1. On "an analytic two-level Hamiltonian"

The state obeys iħ dψ/dt = Hψ with

H = ½ [[ε, Δ], [Δ, −ε]],

the inner brackets being the rows. A real multiple of the unit matrix would change a common phase and is left out. The diagonal elements E₁ = ε/2 and E₂ = −ε/2 are the diabatic energies, and V = Δ/2 is the coupling. Time enters through s = t/τ, a prime means d/ds, and λ = τ/ħ. The adiabatic limit is τ → ∞ with the functions ε(s) and Δ(s) held fixed. The constants implied by O(…) may depend on these functions but not on τ. The first three premises are:

(i) ε and Δ are real and analytic on the real s axis.

(ii) The gap E = √(ε² + Δ²) between the eigenvalues is positive there.

(iii) Continued into the upper half-plane, E² has a simple zero s_c, called a complex turning point. The corresponding time is t_c = τs_c.

Two more premises follow in note 4. The quantity sought is the probability P that a system starting in the lower level at t = −∞ is in the upper level at t = +∞.

2. On "pass to the adiabatic basis"

Define an angle θ, continuous along the real axis, by ε = E cos θ and Δ = E sin θ. The eigenvectors for the energies ±E/2 are

|+⟩ = (cos(θ/2), sin(θ/2)),  |−⟩ = (−sin(θ/2), cos(θ/2)).

Differentiation gives |+⟩′ = (θ′/2)|−⟩ and |−⟩′ = −(θ′/2)|+⟩. Neither derivative has a component along its own vector, so no geometric phase enters. Put

w(s) = ∫₀ˢ E(s₁) ds₁,

ψ = a₊ e^(−iλw/2) |+⟩ + a₋ e^(iλw/2) |−⟩.

In iψ′ = λHψ the derivatives of the two exponentials cancel the right-hand side. Projecting what remains on the eigenvectors gives a₊′ = (θ′/2) e^(iλw) a₋ and a₋′ = −(θ′/2) e^(−iλw) a₊. Since w′ = E > 0, we may take w as the independent variable:

da₊/dw = g e^(iλw) a₋,  da₋/dw = −g e^(−iλw) a₊,  (1)

g = θ′/(2E) = (εΔ′ − Δε′)/(2E³).

The initial condition is a₋ = 1, a₊ = 0 at w = −∞, and P = |a₊(+∞)|². Note 6 shows that these limits exist. The factor e^(iλw) that feeds a₊ has modulus 1 on the real axis and decreases as Im w grows, which is the reason for continuing into the upper half-plane.

3. On "the gap closes at a complex time"

Factorize E² = (ε + iΔ)(ε − iΔ). By (iii), one factor has a simple zero at s_c and the other does not vanish there. Let σ = +1 if the vanishing factor is ε + iΔ, and σ = −1 if it is ε − iΔ. From e^(2iθ) = (ε + iΔ)/(ε − iΔ) it follows that near s_c

θ = (σ/(2i)) ln(s − s_c) + an analytic function of s.

The gap is (s − s_c)^(1/2) times an analytic function that does not vanish at s_c. Integrating term by term, with w_c = w(s_c), gives

w − w_c = (s − s_c)^(3/2) A(s),  (2)

where A is analytic and A(s_c) ≠ 0. Hence ζ = (w − w_c)^(2/3) is analytic in s with a nonzero derivative at s_c, and by the inverse function theorem s is analytic in ζ. Therefore ln(s − s_c) equals (2/3) ln(w − w_c) plus an analytic function of ζ. Inserting this in g = ½ dθ/dw gives

g = −iν/(w − w_c) + O(|w − w_c|^(−1/3)),  ν = σ/6.  (3)

The remainder is dζ/dw times an analytic function of ζ, so its derivative is O(|w − w_c|^(−4/3)). The number 1/6 is the product of ½ from the definition of g, ½ from the logarithm in θ and 2/3 from (2). The slopes of ε and Δ have dropped out of the residue.

4. On "take the relevant zero"

Here a Stokes line is a curve issuing from a zero of E² along which Im w keeps the value it has at that zero. These lines form the Stokes graph. By (2), three of them leave s_c, at mutual angles of 2π/3. The remaining premises are:

(iv) Two Stokes lines from s_c run to Re s = −∞ and Re s = +∞. With the real axis they bound a closed region S on which ε and Δ are analytic and which contains no other zero of E². The function w maps S one-to-one onto the strip 0 ≤ Im w ≤ D, where D = Im w_c > 0.

(v) In this strip g = O(1/|w|) and dg/dw = O(1/|w|²) as Re w → ±∞, uniformly in Im w.

The gap is continued from the real axis through S, the integral for w_c is taken within S, and the branch cut is laid along the third Stokes line, outside S.

Premise (iv) is the selection rule. As c is raised from 0, the level line Im w = c starts as the real axis and sweeps over S, and s_c is the first zero that it meets. At most one zero can therefore satisfy (iv). The rule compares values of Im w, not distances from the real s axis. Moving the lower limit of the integral for w along the real axis adds a real constant to w and leaves D unchanged.

From now on the dimensionless large parameter is Λ = λD.

5. On "deform the contour"

The object to be continued is a solution of the differential equations. In the strip with the boundary point w_c removed, the system (1) is linear with analytic coefficients. That domain is simply connected, so the solution extends over it as a single-valued analytic function.

The boundary values have to be carried along as well. At fixed λ the factors e^(±iλw) are bounded in the strip by e^Λ. On the vertical segments Re w = ±R, of length D, the coefficients of (1) thus tend to zero as R → ∞, by (v). Call the matrix that carries a solution from one point to another the propagator. Gronwall's inequality states that a propagator differs from the unit matrix by at most e^M − 1, where M is the integral of the norm of the coefficient matrix along the path. The propagators along the vertical segments therefore tend to the unit matrix, and the amplitudes have the same limits at the ends of the upper edge as at the ends of the real axis.

Now set

x = λ(w − w_c),  a = a₋,  b = a₊ e^(−iλw_c),  G = g/λ.

Then (1) becomes

da/dx = −G e^(−ix) b,  db/dx = G e^(ix) a,  (4)

with (a, b) → (1, 0) at x = −∞. The upper edge of the strip is the real x axis. Choose the path that follows it from −∞ to −1, passes below x = 0 on the unit semicircle, and continues from 1 to +∞. For Λ > 1 this path lies in the strip, and on it |e^(±ix)| ≤ e. Undoing the definition of b gives

P = e^(−2Λ) |b(+∞)|².  (5)

It remains to find the limit of b(+∞) as Λ → ∞.

6. On "far from the turning point nothing happens"

Equation (3) near w_c, premise (v) far away and continuity in between give, on the real x axis,

|G| ≤ C/|x|,  |dG/dx| ≤ C/x²,

with a constant C independent of λ. The bound on G is not integrable, so the oscillation of e^(±ix) has to be used. Define

a₁ = a + iG e^(−ix) b,  b₁ = b + iG e^(ix) a.

On differentiating and using (4), the terms linear in G cancel:

da₁/dx = i(dG/dx) e^(−ix) b + iG² a,

db₁/dx = i(dG/dx) e^(ix) a − iG² b.

Take X larger than both 1 and 2C. For |x| ≥ X the matrix that converts (a, b) into (a₁, b₁), and its inverse, differ from the unit matrix by O(1/|x|). The system for (a₁, b₁) then has coefficients O(1/x²), whose integral over either tail is O(1/X). By Gronwall's inequality, the propagator of (4) between any two points of one tail is the unit matrix plus O(1/X), uniformly in λ.

Letting X grow shows that a and b have limits at ±∞. The same computation on the real w axis, with λw in place of x, proves the existence of the limits used in note 2.

7. On "keep the pole"

The comparison problem is (4) with G replaced by −iν/x:

da/dx = (iν/x) e^(−ix) b,  db/dx = −(iν/x) e^(ix) a.  (6)

It contains no λ. The estimate of note 6 applies to its tails, and its coefficients are bounded on the finite part of the path between them. Its propagator between any two points of the path is therefore bounded by a constant.

For |x| ≤ X, with X/Λ small, (3) gives

G + iν/x = O(Λ^(−2/3) |x|^(−1/3)).

The integral of the modulus of this difference over the inner part of the path is O((X/Λ)^(2/3)). By variation of constants and Gronwall's inequality, the propagators of (4) and (6) from −X to X differ by that order. On the tails both are the unit matrix plus O(1/X). The two values of b(+∞) thus differ by

O(1/X) + O((X/Λ)^(2/3)).

The choice X = Λ^(2/5) makes both terms O(Λ^(−2/5)). In the limit Λ → ∞, the value of b(+∞) is therefore that of the comparison problem.

8. On "solve the local problem"

Put z = x/2 and

p = a e^(iz) + ib e^(−iz),  q = a e^(iz) − ib e^(−iz),

so that a = e^(−iz)(p + q)/2 and b = e^(iz)(p − q)/(2i). Equations (6) turn into

dp/dz − (ν/z)p = iq,  dq/dz + (ν/z)q = ip.  (7)

Let f(μ, z) = √(πz/2) J_μ(z), with J_μ the Bessel function of the first kind. The recurrences dJ_μ/dz = (μ/z)J_μ − J_(μ+1) and dJ_μ/dz = J_(μ−1) − (μ/z)J_μ show that (7) has the solution

I:  p = f(ν − ½, z),  q = i f(ν + ½, z).

The system (7) is unchanged when p and q are exchanged and ν is replaced by −ν. This gives a second solution,

II:  p = i f(½ − ν, z),  q = f(−½ − ν, z).

For large positive z, Bessel's asymptotic formula reads f(μ, z) = cos(z − μπ/2 − π/4) + O(1/z). Solution I then behaves as

p ≈ cos(z − πν/2),  q ≈ i sin(z − πν/2).

The path passes below the origin, so its left end has arg z = −π. Since f(μ, z) is z^(μ+1/2) times an even entire function, its value there is e^(−iπ(μ+1/2)) f(μ, |z|). At the left end solution I behaves as

p ≈ e^(−iπν) cos(|z| − πν/2),  q ≈ −i e^(−iπν) sin(|z| − πν/2).

Convert back to (a, b) and write k = e^(iπν/2). The limits for II follow from those for I by replacing k with 1/k and reversing the sign of b:

I:  ½(k⁻¹, −ik⁻³) at −∞,  ½(k⁻¹, −ik) at +∞;

II:  ½(k, ik³) at −∞,  ½(k, ik⁻¹) at +∞.

The combination (k³·I + k⁻³·II)/cos πν starts from (1, 0), because k² + k⁻² = 2 cos πν. At the right end it has a = 1 and

b(+∞) = (−ik⁴ + ik⁻⁴)/(2 cos πν) = sin 2πν/cos πν = 2 sin πν.  (8)

With ν = σ/6 this is b(+∞) = σ.

9. On "the prefactor is one"

Notes 7 and 8 give a₊(+∞) = e^(iλw_c) [σ + O(Λ^(−2/5))]. Since λw_c is the integral of E/ħ over time from 0 to t_c, equation (5) becomes the Dykhne–Davis–Pechukas formula

P = exp(−(2/ħ) Im ∫₀^(t_c) E dt) · [1 + O(Λ^(−2/5))].  (9)

It holds as τ → ∞ under premises (i) to (v). The remainder is an upper bound on the order of the relative error.

First-order perturbation theory in the nonadiabatic coupling g gives a different prefactor. Setting a = 1 in (6) leaves b(+∞) = −iν ∫ e^(ix) dx/x along the path. Closing the path in the upper half-plane, by Jordan's lemma, encloses the pole and gives 2πν = σπ/3. The prefactor of P would then be π²/9. The value 2πν is the first term of the series of (8) in powers of ν. As ν does not depend on τ, slowing the sweep does not suppress the later terms, and their sum changes π/3 into 2 sin(π/6) = 1.

10. On checking the Stokes graph for a symmetric sweep

Write s = ξ + iη. Let Δ be a positive constant and ε an odd function, so that ε(iη) = ih(η) with h real. Suppose that h rises with positive slope from 0 to Δ as η goes from 0 to η_c. Then s_c = iη_c is a simple zero of E², with σ = −1, and

D = ∫₀^(η_c) √(Δ² − h²) dη.  (10)

Suppose further that ε is analytic for 0 ≤ η ≤ η_c, that its values lie in the open first quadrant for ξ > 0 and 0 < η ≤ η_c, and that Re E stays above a positive constant at large ξ. In that half-strip Im E² > 0, so E has no zero and also lies in the first quadrant. From w′ = E,

∂(Im w)/∂η = Re E > 0,  ∂(Im w)/∂ξ = Im E > 0.

The second inequality shows that Im w exceeds D on the line η = η_c for ξ > 0. The first then shows that each vertical line with ξ > 0 meets each level from 0 to D once, below that height.

Along such a level line dw is real and dξ = Re(1/E) dw, so Re w increases with ξ. It starts from 0 on the imaginary axis and grows without bound, by the condition on Re E. The right half of S is thus mapped one-to-one onto the right half of the strip. The symmetry w(−s*) = −w(s)*, where the star denotes complex conjugation, supplies the left half. These sweeps therefore satisfy (iv).

11. On "a linear crossing gives the Landau–Zener exponent"

Take ε = ε₀s with ε₀ > 0 and constant Δ. The sweep rate is α = |d(E₁ − E₂)/dt| = ε₀/τ. Here h = ε₀η and η_c = Δ/ε₀, and the conditions of note 10 are met. At large |s| the function |w| grows as |s|², and g = −Δε₀/(2E³). Hence g = O(|w|^(−3/2)) and dg/dw = O(|w|^(−5/2)), which verifies (v).

The integral (10) is the area of a quarter ellipse with semi-axes Δ and Δ/ε₀, so D = πΔ²/(4ε₀). The leading term of (9) is

P_lin = exp(−πΔ²/(2ħα)) = exp(−2πV²/(ħ |d(E₁ − E₂)/dt|)).  (11)

The coupling V in the last form is half the minimum gap, and the rate is that of the diabatic energy difference. During the sweep θ runs from π to 0, so the initial lower level and the final upper level are both the first basis state, up to sign. Thus (11) is also the probability of remaining in the same diabatic state.

12. A detuning sweep in a Si double quantum dot

Model the double dot as one electron with two states, one in each dot, and no other degree of freedom. The difference of their energies is the detuning ε, and V is a constant tunnel coupling. Let the gates sweep the detuning between two plateaus,

ε = ε₀ tanh(t/τ),

so that the gap at both ends is E_∞ = √(ε₀² + Δ²).

Now h = ε₀ tan η. There are infinitely many turning points, at s = i(nπ ± η_c) with integer n and η_c = arctan(Δ/ε₀) < π/2. The poles of tanh s nearest to the real axis are at ±iπ/2. The identity

tanh(ξ + iη) = (sinh 2ξ + i sin 2η)/(cosh 2ξ + cos 2η)

places ε in the first quadrant for ξ > 0 and 0 < η ≤ η_c, and E tends to E_∞ at large ξ. By note 10, the Stokes graph selects s_c = iη_c. The coupling g and its derivative decay exponentially while w grows linearly, so (v) holds too.

In (10) substitute ε₀ tan η = Δ sin φ. Using Δ² cos²φ = E_∞² − (ε₀² + Δ² sin²φ), we obtain

D = ε₀ ∫₀^(π/2) [E_∞²/(ε₀² + Δ² sin²φ) − 1] dφ = (π/2)(E_∞ − ε₀),

because the integral of 1/(ε₀² + Δ² sin²φ) over this range is π/(2ε₀E_∞). The leading term of (9) is

P = exp(−πτ(E_∞ − ε₀)/ħ).  (12)

Its exponent is that of (11), taken with the central slope α = ε₀/τ, multiplied by 2ε₀/(E_∞ + ε₀). This factor is less than 1, so in the adiabatic limit the saturating sweep has the larger transition probability.

Take an assumed tunnel coupling V = 0.01 meV, which makes the minimum gap Δ = 0.020 meV, and a sweep with ε₀ = 0.04 meV and τ = 0.3 ns. The results belong to this model. The gap on the plateaus is E_∞ = 0.04472 meV, and the turning point lies on the imaginary time axis at Im t_c = 0.139 ns. Then D = 0.00742 meV and Λ = 3.38. Equation (12) gives P = 0.00116 for an electron that starts in the ground state to end in the excited state.

A linear sweep with the same central slope, α = 0.133 meV/ns, gives P_lin = 7.78 × 10⁻⁴ by (11). The saturation of the detuning multiplies the exponent by 0.944 and raises the leading-order excitation probability by a factor of 1.49.

The probabilities for the two sweeps merge for ε₀ ≫ Δ, where the factor 2ε₀/(E_∞ + ε₀) tends to 1. The figure shows the leading terms (12) and (11) against ε₀ at fixed Δ = 0.020 meV and τ = 0.3 ns, with the same central slope α = ε₀/τ for both. As ε₀ falls below Δ both probabilities keep decreasing, but that of the saturating sweep comes to exceed the Landau–Zener value by orders of magnitude.

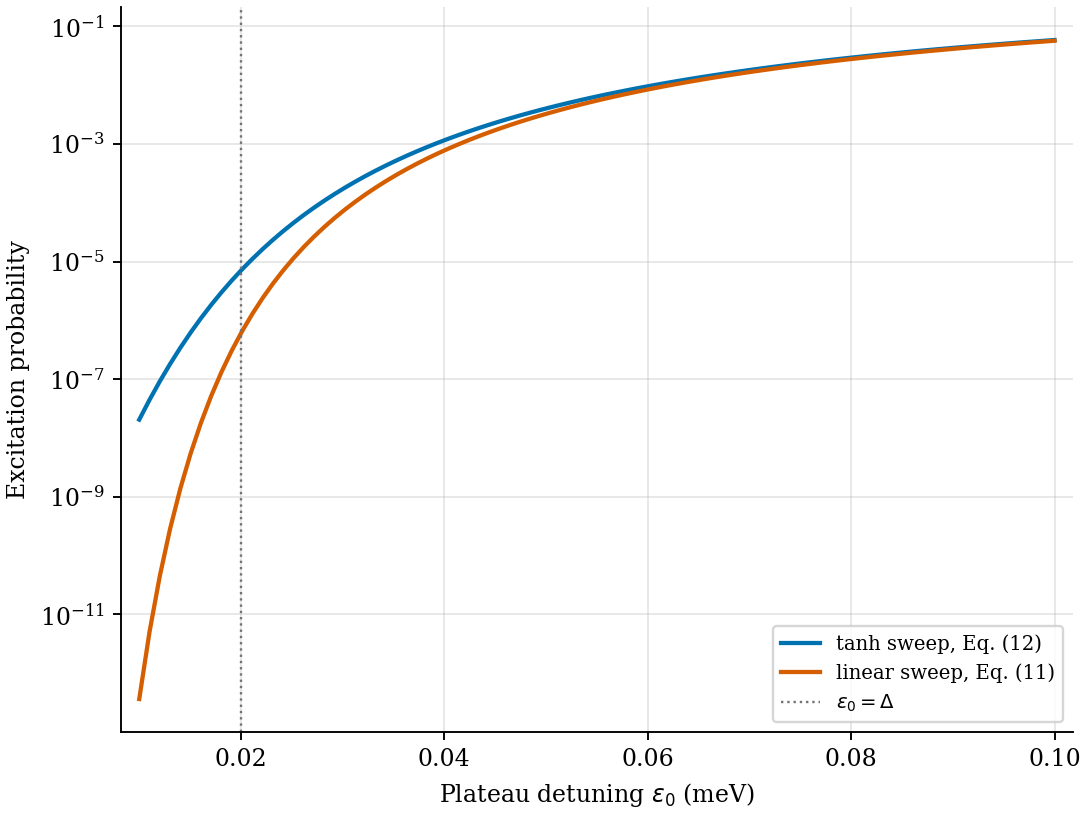

